# What are all the phase observables of a magnon mode, and can any of them be projection valued?

I model the Kittel mode (the uniform precession) of an yttrium iron garnet sphere as a single boson mode, with number operator $N=a^\dagger a$, number states $|n\rangle$ for $n=0,1,2,\dots$, and Hamiltonian $\hbar\omega N$. I want to describe a measurement of the precession angle by a positive operator valued measure (POVM). My one requirement is that rotating the state about the field axis should rotate the distribution of outcomes by the same angle.

Which POVMs meet this requirement? Is one of them projection valued? Where do the canonical phase and heterodyne detection fit in? I would like to see two independent derivations, with the assumptions of each.

---

## Answer

These POVMs correspond one to one to positive semidefinite matrices with unit diagonal, and none of them is projection valued. The first derivation below uses Fourier analysis of the matrix elements. The second builds a projection-valued measure on a larger space and determines that space from the symmetry.

### Conventions and statement

Let $\mathcal H$ be the space with orthonormal basis $|n\rangle$, with inner products antilinear in the first argument. Outcomes lie on the circle $\mathbb T=[0,2\pi)$, with addition modulo $2\pi$, and $X,Y$ denote Borel subsets of it. A POVM assigns to each $X$ an operator $E(X)\ge0$, with $E(\mathbb T)=1$, such that $X\mapsto\langle\psi|E(X)|\psi\rangle$ is countably additive for every $\psi$. It is projection valued if $E(X)^2=E(X)$ for all $X$.

Treat the sphere as one large spin $S$, in units of $\hbar$, whose ground state has $S_z=S$, so that $N=S-S_z$. The rotation $e^{-i\varphi S_z}$ then equals

$$U(\varphi)=e^{i\varphi N}$$

up to an overall phase factor. Your oscillator model lets $n$ run without an upper limit, and I adopt it until the last section. Your requirement is the covariance condition

$$U(\varphi)\,E(X)\,U(\varphi)^\dagger=E(X+\varphi)\quad\text{for all }X,\varphi. \tag{1}$$

Free evolution is $U(-\omega t)$, so the probability of $X$ at time $t$ equals the probability of $X+\omega t$ at time zero.

Define the Fourier integrals of a set and its fraction of the circle by

$$g_k(X)=\int_X e^{ik\theta}\,\frac{d\theta}{2\pi},\qquad w=g_0(X).$$

**Theorem.**

**(a)** A POVM satisfies (1) if and only if

$$\langle n|E(X)|m\rangle=c_{nm}\,g_{n-m}(X), \tag{2}$$

where $c$ is positive semidefinite and $c_{nn}=1$. Every such matrix defines a POVM, and different matrices define different POVMs.

**(b)** None of these POVMs is projection valued.

**(c)** The choice $c_{nm}=1$, called the canonical phase, is admissible. The angle of the heterodyne outcome has

$$c_{nm}=\frac{\Gamma\!\left(\frac{n+m}{2}+1\right)}{\sqrt{n!\,m!}}. \tag{3}$$

Positive semidefinite, written $c\ge0$, means that $\sum_{n,m}\bar x_n c_{nm}x_m\ge0$ for every complex sequence with finitely many nonzero terms. Equation (2) is the meaning of the shorthand

$$E(d\theta)=\sum_{n,m}c_{nm}\,e^{i(n-m)\theta}\,|n\rangle\langle m|\,\frac{d\theta}{2\pi}.$$

By heterodyne detection I mean the POVM $|\alpha\rangle\langle\alpha|\,d^2\alpha/\pi$ on the complex plane, built from the coherent states

$$|\alpha\rangle=e^{-|\alpha|^2/2}\sum_n\frac{\alpha^n}{\sqrt{n!}}\,|n\rangle .$$

Its angle is $\theta=\arg\alpha$, with the modulus of $\alpha$ discarded.

### Route 1: Fourier analysis of the matrix elements

**Step 1. Covariance leaves one Fourier coefficient.** By polarisation, each $\mu_{nm}(X)=\langle n|E(X)|m\rangle$ is a finite complex measure on the circle. Taking matrix elements of (1) gives

$$\mu_{nm}(X+\varphi)=e^{i(n-m)\varphi}\mu_{nm}(X).$$

The indicator function of $X+\varphi$ is $1_X(\theta-\varphi)$. Passing from indicator functions to bounded measurable functions $f$, we obtain

$$\int f(\theta-\varphi)\,\mu_{nm}(d\theta)=e^{i(n-m)\varphi}\int f(\theta)\,\mu_{nm}(d\theta).$$

Choose $f=e^{-ik\theta}$ with $k$ an integer, and write $\hat\mu_{nm}(k)=\int e^{-ik\theta}\mu_{nm}(d\theta)$. Then

$$\left(e^{ik\varphi}-e^{i(n-m)\varphi}\right)\hat\mu_{nm}(k)=0 .$$

This holds for every $\varphi$, so $\hat\mu_{nm}(k)=0$ unless $k=n-m$. Call the remaining coefficient $c_{nm}=\hat\mu_{nm}(n-m)$.

The measure $c_{nm}e^{i(n-m)\theta}d\theta/2\pi$ has the same Fourier coefficients as $\mu_{nm}$. A finite complex Borel measure on the circle is determined by its Fourier coefficients, so the two measures coincide. This is (2), and it shows that $E$ determines $c$.

**Step 2. Normalisation and positivity.** Since $g_k(\mathbb T)=\delta_{k0}$, the condition $E(\mathbb T)=1$ is equivalent to $c_{nn}=1$.

Let $\mathcal D$ be the dense subspace of finite combinations $\psi=\sum_n\psi_n|n\rangle$. For $\psi\in\mathcal D$, equation (2) gives $\langle\psi|E(X)|\psi\rangle=\int_X p_\psi\,d\theta$, with

$$p_\psi(\theta)=\frac1{2\pi}\sum_{n,m}\overline{\psi_ne^{-in\theta}}\;c_{nm}\;\psi_me^{-im\theta}. \tag{4}$$

This trigonometric polynomial is continuous and has a nonnegative integral over every arc, so it is nonnegative at every point. At $\theta=0$ that statement reads $\sum\bar\psi_nc_{nm}\psi_m\ge0$. Hence $c\ge0$.

**Step 3. The converse.** Now start from any $c\ge0$ with unit diagonal, and define $p_\psi$ on $\mathcal D$ by (4). Applying positivity to the sequence $x_n=\psi_ne^{-in\theta}$ gives $p_\psi(\theta)\ge0$. The unit diagonal gives $\int_{\mathbb T}p_\psi\,d\theta=\|\psi\|^2$. Therefore

$$0\le\int_Xp_\psi\,d\theta\le\|\psi\|^2 .$$

A quadratic form with these bounds on a dense subspace belongs to a unique bounded operator $E(X)$, with $0\le E(X)\le1$. Its matrix elements are (2), and $E(\mathbb T)=1$.

Countable additivity holds for vectors in $\mathcal D$, because there the probabilities are integrals of a density. For a general $\psi$, take $\chi\in\mathcal D$ and use

$$\left|\langle\psi|E(X)|\psi\rangle-\langle\chi|E(X)|\chi\rangle\right|\le(\|\psi\|+\|\chi\|)\,\|\psi-\chi\| .$$

The bound is independent of $X$, and a uniform limit of finite measures is countably additive. So $E$ is a POVM. It satisfies (1) because $g_k(X+\varphi)=e^{ik\varphi}g_k(X)$. This proves (a).

**Step 4. No projections.** The $2\times2$ principal minors of $c$ give $|c_{nm}|\le1$. Inserting the number basis between two factors of $E(X)$, we find

$$\langle0|E(X)^2|0\rangle=\sum_{m\ge0}|c_{0m}|^2\,|g_{-m}(X)|^2\le\sum_{m\ge0}|g_{-m}(X)|^2 .$$

Parseval's identity for $1_X$ says that $\sum_{k\in\mathbb Z}|g_k|^2=w$. Also $|g_{-k}|=|g_k|$, since $1_X$ is real. The one-sided sum therefore equals $w^2+(w-w^2)/2$. With $\langle0|E(X)|0\rangle=w$, this gives

$$\langle0|\,E(X)-E(X)^2\,|0\rangle\ge\tfrac12\,w(1-w). \tag{5}$$

For $0<w<1$ the right side is positive, so $E(X)$ is not a projection. This proves (b), separately for each set whose length lies strictly between $0$ and $2\pi$.

**Step 5. The two examples.** For $c_{nm}=1$ the quadratic form is $|\sum_nx_n|^2\ge0$, so the matrix is admissible. Equation (4) becomes

$$p_\psi(\theta)=\frac1{2\pi}\Big|\sum_n\psi_ne^{-in\theta}\Big|^2 ,$$

and (5) holds with equality.

For heterodyne detection put $\alpha=re^{i\theta}$, so that $d^2\alpha=r\,dr\,d\theta$. Then

$$\langle n|E(X)|m\rangle=\frac{1}{\pi\sqrt{n!\,m!}}\int_Xe^{i(n-m)\theta}d\theta\int_0^\infty r^{n+m+1}e^{-r^2}dr .$$

The radial integral equals $\tfrac12\Gamma\!\left(\frac{n+m}2+1\right)$. Its factor $\tfrac12$ turns $1/\pi$ into $1/2\pi$, and we have (2) with the matrix (3). This proves (c).

### Route 2: dilation and the symmetry of the larger space

**Step 1. Dilate.** Naimark's theorem states that for any POVM $E$ there are a Hilbert space $\mathcal K$, an isometry $J:\mathcal H\to\mathcal K$ and a projection-valued measure $P$ on $\mathcal K$ with

$$E(X)=J^\dagger P(X)J. \tag{6}$$

The dilation can be chosen minimal, which means that the vectors $P(X)J\psi$ span a dense subspace of $\mathcal K$. We make that choice.

**Step 2. Lift the rotations.** On these spanning vectors define

$$W(\varphi)\,P(X)J\psi=P(X+\varphi)\,J\,U(\varphi)\psi .$$

Because $P(X)P(Y)=P(X\cap Y)$, the inner product of the images of $P(X)J\psi$ and $P(Y)J\chi$ is

$$\langle\psi|U(\varphi)^\dagger E\big((X\cap Y)+\varphi\big)U(\varphi)|\chi\rangle=\langle\psi|E(X\cap Y)|\chi\rangle ,$$

where (1) was used. The right side is the inner product of the original vectors. So $W(\varphi)$ is well defined and extends to an isometry of $\mathcal K$. It is unitary, since $W(-\varphi)$ inverts it. The definition also gives

$$W(\varphi)J=JU(\varphi),\qquad W(\varphi)P(X)W(\varphi)^\dagger=P(X+\varphi). \tag{7}$$

**Step 3. Find a ladder.** Since $P$ is projection valued, the operator

$$Z=\int_{\mathbb T}e^{i\theta}\,P(d\theta)$$

is unitary. Shifting the integration variable and using (7), we get

$$W(\varphi)\,Z\,W(\varphi)^\dagger=e^{-i\varphi}Z. \tag{8}$$

For each integer $l$, let $\mathcal K_l$ be the subspace of vectors with $W(\varphi)v=e^{il\varphi}v$ for all $\varphi$. These subspaces are mutually orthogonal, as eigenspaces of unitary operators. By (8), $Z$ maps $\mathcal K_l$ into $\mathcal K_{l-1}$ and $Z^{-1}$ maps it back, so $Z$ is a unitary map of each rung onto the next lower one.

By (7), $J|n\rangle$ lies in $\mathcal K_n$, and hence $Z^kJ|n\rangle$ lies in $\mathcal K_{n-k}$ for every integer $k$. These vectors span a dense subspace. To see this, let $f$ be a trigonometric polynomial and $f(Z)=\int f(\theta)P(d\theta)$ the corresponding combination of powers of $Z$. Then

$$\|P(X)J\psi-f(Z)J\psi\|^2=\int|1_X-f|^2\,\langle\psi|E(d\theta)|\psi\rangle .$$

Trigonometric polynomials are dense in $L^2$ of any finite Borel measure on the circle, so the right side can be made arbitrarily small. Minimality now gives

$$\mathcal K=\bigoplus_{l\in\mathbb Z}\mathcal K_l,\qquad\mathcal K_l=Z^{-l}\mathcal K_0 .$$

**Step 4. Read off the POVM.** Every vector of $\mathcal K$ has a unique expansion $\sum_lZ^{-l}\xi_l$ with $\xi_l\in\mathcal K_0$. The assignment

$$\sum_lZ^{-l}\xi_l\;\longmapsto\;\sum_le^{-il\theta}\xi_l$$

is a unitary map onto the square-integrable functions on the circle with values in $\mathcal K_0$, taken with the measure $d\theta/2\pi$. It turns $Z$ into multiplication by $e^{i\theta}$. The spectral measure of a unitary operator is unique, so $P(X)$ becomes multiplication by $1_X$.

Set $\eta_n=Z^nJ|n\rangle$, which is a unit vector in $\mathcal K_0$. In the function picture,

$$(J|n\rangle)(\theta)=e^{-in\theta}\,\eta_n. \tag{9}$$

Substitution in (6) yields

$$\langle n|E(X)|m\rangle=\langle\eta_n|\eta_m\rangle\int_Xe^{i(n-m)\theta}\frac{d\theta}{2\pi}.$$

This is (2) with $c_{nm}=\langle\eta_n|\eta_m\rangle$. The diagonal is $1$, and $\sum\bar x_nc_{nm}x_m=\|\sum_nx_n\eta_n\|^2\ge0$. On a sufficiently short arc $g_{n-m}\ne0$, so $E$ fixes each $c_{nm}$.

**Step 5. The converse.** Given $c\ge0$ with unit diagonal, equip the finite sequences with the form $\sum\bar x_nc_{nm}y_m$, divide out the null vectors and complete. The result is a Hilbert space $\mathcal K_0$, in which the classes $\eta_n$ of the unit sequences have Gram matrix $c$.

Define $J$ by (9). The functions $e^{-in\theta}\eta_n$ are orthonormal, so $J$ is an isometry. With $P(X)$ as multiplication by $1_X$, equation (6) defines a POVM with matrix elements (2). The translations $(W(\varphi)f)(\theta)=f(\theta-\varphi)$ satisfy (7), and (6) with (7) implies (1). This proves (a).

**Step 6. No projections.** The operator $JJ^\dagger$ projects onto $J\mathcal H$, and (6) gives

$$\|(1-JJ^\dagger)P(X)J\psi\|^2=\langle\psi|E(X)-E(X)^2|\psi\rangle .$$

If $E$ were projection valued, every $P(X)J\psi$ would lie in $J\mathcal H$, and minimality would force $\mathcal K=J\mathcal H$. But $J\mathcal H$ is contained in the sum of the rungs with $l\ge0$, whereas $ZJ|0\rangle$ is a unit vector in $\mathcal K_{-1}$. This contradiction proves (b).

**Step 7. The two examples.** Taking all $\eta_n$ equal to one unit vector gives $c_{nm}=1$, the canonical phase.

For heterodyne detection write $\alpha=\sqrt s\,e^{i\theta}$, so that $d^2\alpha/\pi=ds\,d\theta/2\pi$. The map $\psi\mapsto\langle\alpha|\psi\rangle$ sends $|n\rangle$ to $e^{-in\theta}\eta_n(s)$, with

$$\eta_n(s)=\frac{s^{n/2}e^{-s/2}}{\sqrt{n!}},\qquad s\ge0 .$$

These are unit vectors in $L^2(ds)$, so the map is an isometry of the form (9). Restricting $\arg\alpha$ to $X$ is multiplication by $1_X$. The Gram matrix is

$$\langle\eta_n|\eta_m\rangle=\frac1{\sqrt{n!\,m!}}\int_0^\infty s^{(n+m)/2}e^{-s}\,ds ,$$

which is (3). This proves (c). For $n\ne m$ the two functions are not proportional, so the Cauchy–Schwarz inequality is strict and $0<c_{nm}<1$.

### Consequences for the Kittel mode

The numbers in this section belong to the oscillator model, and no material constant enters them.

A number state has the uniform distribution $1/2\pi$ for every covariant phase observable, by (4) and $c_{nn}=1$. The observables differ in the weights they give to coherences between magnon numbers. For heterodyne detection, (3) gives $c_{01}=\sqrt\pi/2\approx$ 0.886, $c_{12}\approx$ 0.940 and $c_{02}=1/\sqrt2\approx$ 0.707.

For a half circle, $w=1/2$, and for $m\ge1$ the modulus $|g_m|$ is $1/(\pi m)$ for odd $m$ and zero for even $m$. Step 4 of Route 1 then gives

$$\langle0|E(X)-E(X)^2|0\rangle=\frac14-\sum_{m=1,3,\dots}\frac{|c_{0m}|^2}{\pi^2m^2}.$$

This equals 0.125 for the canonical phase, which is the bound (5), and 0.167 for heterodyne detection.

Now prepare the mode in a coherent state of amplitude $\sqrt{\bar n}\,e^{i\theta_0}$, with mean magnon number $\bar n$. Measure the concentration of the outcomes by $R=|\langle e^{i\theta}\rangle|$, which is $0$ for a uniform distribution and $1$ for a distribution at a single angle. From (2),

$$\int e^{i\theta}E(d\theta)=\sum_nc_{n,n+1}\,|n\rangle\langle n+1| ,$$

and the expectation value in the coherent state is

$$\langle e^{i\theta}\rangle=e^{i\theta_0}\sqrt{\bar n}\;e^{-\bar n}\sum_{n\ge0}c_{n,n+1}\,\frac{\bar n^{\,n}}{n!\,\sqrt{n+1}}. \tag{10}$$

The canonical curve stays above the heterodyne one throughout the plot, which shows $R$ from (10) against the mean magnon number $\bar n$ of the coherent state, for any $\theta_0$. Near the vacuum both grow as $\sqrt{\bar n}$, with the heterodyne value smaller by the factor $c_{01}\approx$ 0.886. For large $\bar n$ both approach $1$ and the gap between them closes.

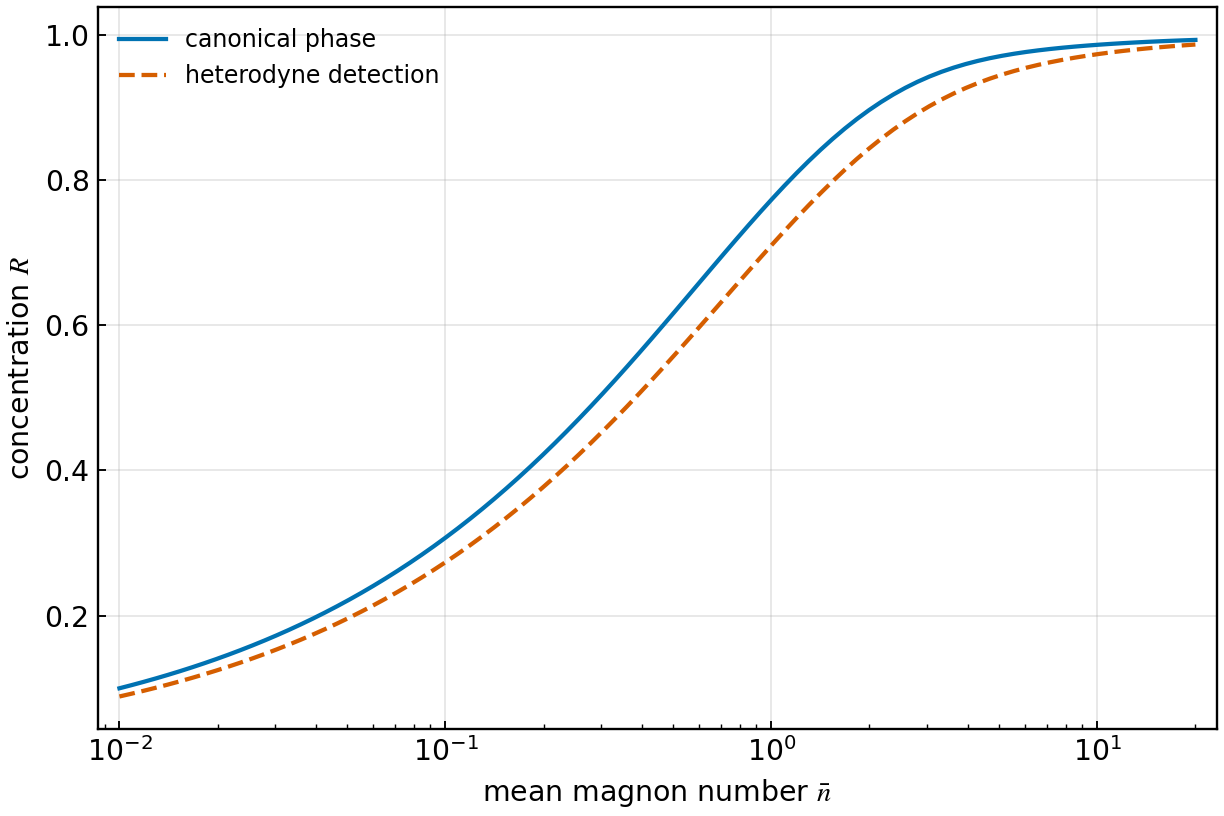

For $\bar n>0$ the factors multiplying $c_{n,n+1}$ in the sum are positive, and $|c_{n,n+1}|\le1$. Hence no covariant phase observable gives a coherent state a larger $R$ than the canonical one, and heterodyne detection gives a strictly smaller one. Evaluating (10):

| $\bar n$ | $R$, canonical | $R$, heterodyne |
|---|---|---|
| 0.25 | 0.466 | 0.417 |
| 1 | 0.773 | 0.710 |
| 4 | 0.961 | 0.928 |
| 16 | 0.992 | 0.984 |

### What each route assumes

**Shared premises.** The POVM is normalised and countably additive on the Borel sets of the circle. Condition (1) holds for every angle. The generator $N$ has nondegenerate integer eigenvalues, whose eigenvectors form a basis. Part (b) also uses the lowest level $n=0$. Neither route assumes that the outcomes have a probability density: (2) implies that sets of zero length have zero probability.

**Route 1** stays inside $\mathcal H$. It relies on the uniqueness theorem for Fourier coefficients of measures, on the representation of bounded quadratic forms by operators, and on Parseval's identity. Nondegeneracy makes each $c_{nm}$ a single number. The lowest level enters as the one-sided sum in Step 4, which yields the quantitative bound (5).

**Route 2** relies on Naimark's theorem with minimality, on the spectral theorem for unitary operators, and on the density of trigonometric polynomials in $L^2$. It needs no continuity assumption on $W(\varphi)$, because Step 3 constructs a complete set of eigenvectors. Nondegeneracy gives one vector $\eta_n$ per level. The lowest level enters as the rung $\mathcal K_{-1}$, which $J\mathcal H$ misses. Positivity of $c$ follows from its being a Gram matrix.

**A finite spin.** If the ladder stops at $n=2S$, both proofs of (a) and (b) hold with $c$ a square matrix of size $d=2S+1$. The sum in Step 4 of Route 1 loses nonnegative terms, so (5) remains true, and $\mathcal K_{-1}$ is still missed. The heterodyne matrix (3) was derived from the coherent states of the unbounded ladder.

**Two premises that (b) needs.** Suppose first that $n$ runs over all integers. With all $\eta_n$ equal, (9) is the Fourier series map, which is unitary onto $L^2(\mathbb T)$, and $E=J^\dagger PJ$ is projection valued.

Suppose instead that the ladder has $d$ levels and that (1) is required just for multiples of $2\pi/d$. The vectors $d^{-1/2}\sum_{n=0}^{d-1}e^{in\theta_j}|n\rangle$, with $\theta_j=2\pi j/d$ and $j=0,\dots,d-1$, are orthonormal, and $U(2\pi/d)$ permutes them cyclically. Their projectors form a projection-valued measure with that discrete covariance.

Your magnon mode has a vacuum, and you require covariance under every rotation, so both premises hold and none of its phase observables is projection valued.